\textbf{Question: How far apart are the $E$ and $1/E$ lifetime extrapolations for a gate oxide on SiC?}

I have the time to breakdown of a gate oxide on SiC at an oxide field of $8.5$ MV/cm, together with the local slope of its logarithm against field, and I need the lifetime at $7$ MV/cm. I can make either the $E$ model or the $1/E$ model reproduce both of my numbers. If the two fits have the same value and the same slope, why do they predict different lifetimes, by what factor do they differ, and what does that mean for the field I may apply?

\bigskip
\textbf{Answer}

The two fits have different curvature, and the factor between them is fixed by the slope and the two fields. The seven problems below derive it and apply it to your case.

Throughout, $E>0$ is the magnitude of the field in the oxide, taken as uniform and constant in time. The lifetime $t(E)$ is the time at which a fixed fraction of a population of identical oxides has broken down. That fraction, the temperature and the oxide area are the same at every field. The two models are
\begin{equation}
t_E(E)=A\,e^{-\gamma_E E},\qquad t_{1/E}(E)=B\,e^{G/E},
\label{eq:models}
\end{equation}
with positive constants $A$, $\gamma_E$, $B$ and $G$. Each is taken to hold with unchanged constants over the whole field interval considered. The local slope is defined with the natural logarithm,
\begin{equation}
\Gamma(E)=-\frac{d\ln t}{dE},
\label{eq:slope}
\end{equation}
so it is positive when the lifetime falls with rising field. A slope given in decades per unit field has to be multiplied by $\ln 10$ before it is used here.

\medskip
\textbf{Problem 1. Matching at the stress field.} At the stress field $E_s$ the lifetime is $t_s$ and the local slope is $\gamma>0$. Fix the constants of both models.

\textbf{Solution.} Applying \eqref{eq:slope} to \eqref{eq:models} gives
\begin{equation}
\Gamma_E(E)=\gamma_E,\qquad \Gamma_{1/E}(E)=\frac{G}{E^2}.
\end{equation}
Setting both equal to $\gamma$ at $E_s$ yields $\gamma_E=\gamma$ and $G=\gamma E_s^2$. Setting both lifetimes equal to $t_s$ then yields $A=t_s e^{\gamma E_s}$ and $B=t_s e^{-\gamma E_s}$. The matched models are
\begin{equation}
\ln\frac{t_E(E)}{t_s}=\gamma\,(E_s-E),\qquad
\ln\frac{t_{1/E}(E)}{t_s}=\gamma E_s^2\left(\frac1E-\frac1{E_s}\right).
\label{eq:matched}
\end{equation}
Each model has two constants and meets both conditions for any positive $t_s$ and $\gamma$. These two data therefore cannot decide between the models.

\medskip
\textbf{Problem 2. The acceleration factors.} For a use field $E_0<E_s$, find the acceleration factor $a=t(E_0)/t_s$ in each model, and relate the two.

\textbf{Solution.} Put $E=E_0$ in \eqref{eq:matched} and use $1/E_0-1/E_s=(E_s-E_0)/(E_0E_s)$:
\begin{equation}
\ln a_E=\gamma\,(E_s-E_0),\qquad
\ln a_{1/E}=\gamma\,(E_s-E_0)\,\frac{E_s}{E_0}.
\label{eq:accel}
\end{equation}
Hence $a_{1/E}=a_E^{\,E_s/E_0}$. For every decade of lifetime that the $E$ model gains between stress and use, the $1/E$ model gains $E_s/E_0$ decades.

\medskip
\textbf{Problem 3. The extrapolation gap.} Find $R=t_{1/E}(E_0)/t_E(E_0)$, determine which model predicts the longer life, and trace the difference to the local slopes.

\textbf{Solution.} The common lifetime $t_s$ cancels, so $R=a_{1/E}/a_E$. Subtracting the two logarithms in \eqref{eq:accel} gives $\ln R=\gamma(E_s-E_0)(E_s/E_0-1)$, that is,
\begin{equation}
\boxed{\,R=\exp\!\left[\frac{\gamma\,(E_s-E_0)^2}{E_0}\right].}
\label{eq:gap}
\end{equation}
The exponent is positive for $E_0\neq E_s$, so the $1/E$ model predicts the longer life. Geometrically, $\ln t_{1/E}$ has the positive second derivative $2G/E^3$, and $\ln t_E$ is its tangent at $E_s$. A convex curve lies above its tangent.

The same result follows from the slopes. Below $E_s$ the slope of the $1/E$ model grows as $\gamma E_s^2/E^2$, while that of the $E$ model stays at $\gamma$. Integrating the excess gives
\begin{equation}
\ln R=\int_{E_0}^{E_s}\gamma\left(\frac{E_s^2}{E^2}-1\right)dE
=\frac{\gamma\,(E_s-E_0)^2}{E_0}.
\end{equation}
The integrand vanishes at $E_s$, which is why the gap begins at second order in $E_s-E_0$. It is positive below $E_s$, so the gap widens monotonically as the use field is lowered.

\medskip
\textbf{Problem 4. A slope taken from two stress fields.} Suppose both models are instead made to pass through lifetimes $t_1>t_2$ at fields $E_1<E_2$. Find their ratio $\bar R(E)$ and their largest disagreement between the two stress fields.

\textbf{Solution.} The $E$ model takes the slope of the chord,
\begin{equation}
\bar\gamma=\frac{\ln(t_1/t_2)}{E_2-E_1}.
\end{equation}
The $1/E$ model requires $G(1/E_1-1/E_2)=\ln(t_1/t_2)$, so $G=\bar\gamma E_1E_2$. Referring both lifetimes to $t_1$,
\begin{equation}
\ln\bar R(E)=\bar\gamma E_1E_2\left(\frac1E-\frac1{E_1}\right)-\bar\gamma\,(E_1-E)
=\frac{\bar\gamma\,(E_1-E)(E_2-E)}{E}.
\label{eq:chord}
\end{equation}
When $E_1$ and $E_2$ both tend to $E_s$, the chord slope tends to $\gamma$ and \eqref{eq:gap} is recovered at $E=E_0$.

Between the stress fields $\ln\bar R$ is negative, so there the $E$ model gives the longer life. The derivative $\bar\gamma(1-E_1E_2/E^2)$ vanishes at $E=\sqrt{E_1E_2}$, where $\ln\bar R$ has its minimum. The largest value of $t_E/t_{1/E}$ in the interval is thus
\begin{equation}
K=\exp\!\left[\bar\gamma\left(\sqrt{E_2}-\sqrt{E_1}\right)^2\right].
\label{eq:window}
\end{equation}
A third lifetime measured inside the interval has to resolve a factor of $K$ or less to distinguish the models.

\medskip
\textbf{Problem 5. A field-dependent prefactor.} Suppose breakdown occurs at a fixed injected charge per area, and the current density follows the Fowler--Nordheim law $J\propto E^2e^{-G/E}$. The lifetime is then proportional to $1/J$, which is the case $n=2$ of
\begin{equation}
t_n(E)=B_n\,E^{-n}\,e^{G_n/E}.
\end{equation}
Match this law at $E_s$ and find its gap $R_n=t_n(E_0)/t_E(E_0)$ for $0<n<\gamma E_s$.

\textbf{Solution.} The local slope is $n/E+G_n/E^2$. Matching it to $\gamma$ gives $G_n=\gamma E_s^2-nE_s$, which is positive in the stated range of $n$. With $r=E_s/E_0>1$,
\begin{equation}
\ln\frac{t_n(E_0)}{t_s}=n\ln r+(\gamma E_s-n)(r-1).
\end{equation}
The term $\gamma E_s(r-1)$ is $\ln a_{1/E}$. Subtracting $\ln a_E$ therefore leaves
\begin{equation}
\ln R_n=\ln R-n\,(r-1-\ln r).
\label{eq:prefactor}
\end{equation}
Since $\ln r<r-1$, the prefactor reduces the gap. Since also $\ln r>1-1/r$, the bracket is smaller than $(r-1)^2/r$. Equation \eqref{eq:gap} can be written as $\ln R=\gamma E_s(r-1)^2/r$, and $n<\gamma E_s$, so the subtracted term is smaller than $\ln R$. Together these bounds give $1<R_n<R$.

\medskip
\textbf{Problem 6. The permitted field.} For the matched models \eqref{eq:matched}, find the highest field at which each reaches a target lifetime $t_*>t_s$.

\textbf{Solution.} Define
\begin{equation}
x=\frac{\ln(t_*/t_s)}{\gamma E_s},
\end{equation}
and take $x<1$, so that the $E$ model reaches the target at a positive field. Both lifetimes fall monotonically with field, so the highest permitted field is the one at which $t=t_*$. Equation \eqref{eq:matched} gives $1-E/E_s=x$ for the $E$ model and $E_s/E-1=x$ for the $1/E$ model. Hence
\begin{equation}
E^*_E=E_s(1-x),\qquad E^*_{1/E}=\frac{E_s}{1+x},\qquad
E^*_{1/E}-E^*_E=\frac{E_s\,x^2}{1+x}.
\label{eq:fields}
\end{equation}
The difference is positive: a field that meets the target in the $E$ model also meets it in the $1/E$ model.

\medskip
\textbf{Problem 7. From $8.5$ to $7$ MV/cm on SiC.} Take a model gate oxide on SiC with $E_s=8.5$ MV/cm and $E_0=7$ MV/cm. Assume a slope $\gamma=4$ cm/MV, a stress lifetime $t_s=1.0 \times 10^{6}$ s and a thickness $d=50$ nm. The results that rest on these assumed values belong to this model oxide. Find (a) the two lifetimes and their gap, (b) the gap with the prefactor of Problem 5 for $n=2$, (c) the gap if the same slope is a chord between $8$ and $9$ MV/cm, and (d) the permitted fields for $t_*=1.0 \times 10^{9}$ s.

\textbf{Solution.} (a) Matching gives $G=\gamma E_s^2=289$ MV/cm. By \eqref{eq:accel} the acceleration factors are $a_E=403$ and $a_{1/E}=1460$, so
\begin{equation}
t_E(E_0)=4.03 \times 10^{8}\ \mathrm{s},\qquad t_{1/E}(E_0)=1.46 \times 10^{9}\ \mathrm{s}.
\end{equation}
The field is lowered by $1.5$ MV/cm, and \eqref{eq:gap} gives
\begin{equation}
\ln R=\gamma\times 0.321\ \mathrm{MV/cm}=1.29,\qquad R=3.62.
\end{equation}
The coefficient of $\gamma$ depends on the two fields and on none of the assumed values, so you can insert your own slope here.

(b) Here $\gamma E_s=34$ exceeds $n=2$, as Problem 5 requires. With $r=1.214$, equation \eqref{eq:prefactor} lowers the gap from $3.62$ to $R_2=3.47$.

(c) With $\bar\gamma=4$ cm/MV, equation \eqref{eq:window} shows that the two fits differ by at most a factor $K=1.12$ between the stress fields. At the use field, \eqref{eq:chord} gives the larger factor $\bar R=3.14$.

(d) The target gives $x=0.203$, and \eqref{eq:fields} yields
\begin{equation}
E^*_E=6.77\ \mathrm{MV/cm},\qquad E^*_{1/E}=7.06\ \mathrm{MV/cm}.
\end{equation}
The difference of $0.29$ MV/cm, multiplied by $d$, is $1.5$ V across the oxide. The use field lies between the two permitted fields. At $7$ MV/cm the model oxide therefore misses the target under the $E$ law and meets it under the $1/E$ law, with lifetimes a factor $3.62$ apart, although both laws have the same lifetime and slope at $8.5$ MV/cm.

How quickly do the two fits separate as the field is lowered? The figure shows both lifetimes against field for the model oxide, matched at $E_s=8.5$ MV/cm to $t_s=1.0 \times 10^{6}$ s and $\gamma=4$ cm/MV: on the logarithmic axis the $E$ model is the straight tangent, and the $1/E$ model bends ever further above it. At $E_0=7$ MV/cm the gap has grown to a factor $3.62$, and the target $t_*=1.0 \times 10^{9}$ s lies between the two curves.

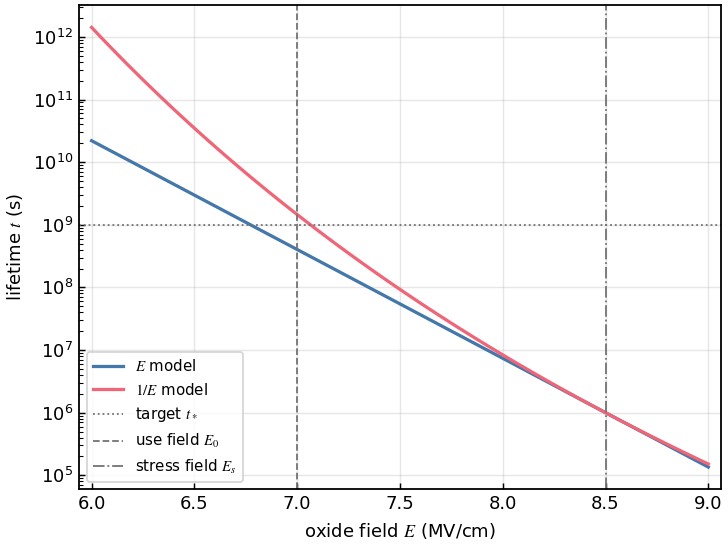

